\section{Response of the normal modes of an elliptical hole dot}
\label{app:modes}

A single hole in a planar germanium dot with ellipticity 10\% sits in a perpendicular field of 0.5~T. How do its two mode energies respond if (a) the field is doubled, (b) the ellipticity is raised to 20\%, (c) both confinement frequencies are raised by 10\%, or (d) the field is reversed?

\subsection*{Model}

The hole has charge $+e$, one parabolic band with in-plane mass $m$, and an energy counted positive into the valence band. Spin is left out. With $\omega_x\ge\omega_y$ and $\omega_c=eB/m$, the equations of motion are
\begin{equation}
\ddot x=-\omega_x^2x+\omega_c\dot y,\qquad
\ddot y=-\omega_y^2y-\omega_c\dot x .
\end{equation}
Solutions proportional to $e^{-i\omega t}$ require $(\omega_x^2-\omega^2)(\omega_y^2-\omega^2)=\omega_c^2\omega^2$, hence
\begin{equation}
\omega_\pm^2=\frac{S\pm\sqrt{S^2-4\omega_x^2\omega_y^2}}{2},\qquad
S=\omega_x^2+\omega_y^2+\omega_c^2 .
\label{eq:modes}
\end{equation}
The Hamiltonian is a positive definite quadratic form in position and kinetic momentum, so by Williamson's theorem
\begin{equation}
E=\hbar\omega_+\left(n_++\tfrac12\right)+\hbar\omega_-\left(n_-+\tfrac12\right),\qquad n_\pm=0,1,2,\dots
\end{equation}

The product of the two roots gives $\omega_+\omega_-=\omega_x\omega_y\equiv\omega_0^2$ at every field. One number $u\ge0$ therefore fixes both modes, $\omega_\pm=\omega_0e^{\pm u}$. Define the ellipticity as $\varepsilon=\omega_x/\omega_y-1$, and set $\eta=\ln(1+\varepsilon)$ and $b=\omega_c/2\omega_0$. The sum $\omega_+^2+\omega_-^2=S$ then becomes
\begin{equation}
\sinh^2u=\sinh^2(\eta/2)+b^2 .
\label{eq:u}
\end{equation}

\subsection*{Reasoning}

(a) A larger field raises $b$ and hence $u$. The lower mode falls and the upper mode rises by the same factor.

(b) At fixed $\omega_0$, a larger $\eta$ also raises $u$, so the signs are those of (a). Equation~(\ref{eq:u}) gives
\begin{equation}
\frac{\partial u}{\partial\eta}=\frac{\sinh\eta}{2\sinh2u}.
\end{equation}
This equals $1/2$ at zero field and is smaller in a field, where $2u>\eta$. The field thus weakens the response to shape.

(c) Raising $\omega_0$ at fixed $\eta$ and $B$ lowers $b$ and $u$. The lower mode $\omega_0e^{-u}$ gains from both factors and rises more than proportionally. For the upper mode the factors compete:
\begin{equation}
\frac{\partial\ln\omega_+}{\partial\ln\omega_0}=1-\frac{2b^2}{\sinh2u}\ge1-\tanh u>0,
\end{equation}
because $b^2\le\sinh^2u$. It rises, but less than proportionally.

(d) Reversal leaves $b^2$ unchanged, so neither mode energy changes.

\subsection*{Calculation}

The assumed model parameters are $m=0.06\,m_e$ and $\hbar\omega_0=1$~meV. They give $\hbar\omega_c=0.965$~meV and $b=0.482$ at the initial field. Equation~(\ref{eq:u}) yields the following energies, with changes relative to the initial dot.

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $\hbar\omega_-$ (meV) & Change & $\hbar\omega_+$ (meV) & Change\\
\hline
Initial & 0.6266 & & 1.596 & \\
(a) & 0.4244 & $-32.3$\% & 2.356 & $+47.6$\%\\
(b) & 0.6231 & $-0.557$\% & 1.605 & $+0.560$\%\\
(c) & 0.7171 & $+14.4$\% & 1.687 & $+5.73$\%\\
\hline
\end{tabular}
\end{center}

At zero field, change (b) would lower $\hbar\omega_-$ by 4.26\%, compared with 0.557\% at 0.5~T. In this model the lowest excitation energy, $\hbar\omega_-$, therefore responds less to the change of shape in the field than without it.

The relative decrease of $\hbar\omega_-$ when the ellipticity is raised from 10\% to 20\% is plotted against the field, with $\hbar\omega_0=1$~meV and $m=0.06\,m_e$ held fixed. It is largest at zero field and shrinks steadily as the field grows, with most of the reduction already reached at the initial field of 0.5~T.

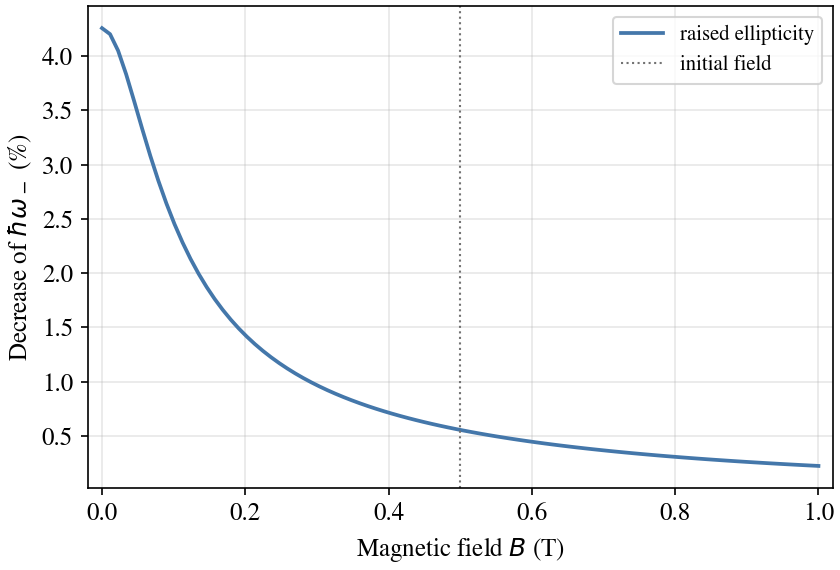

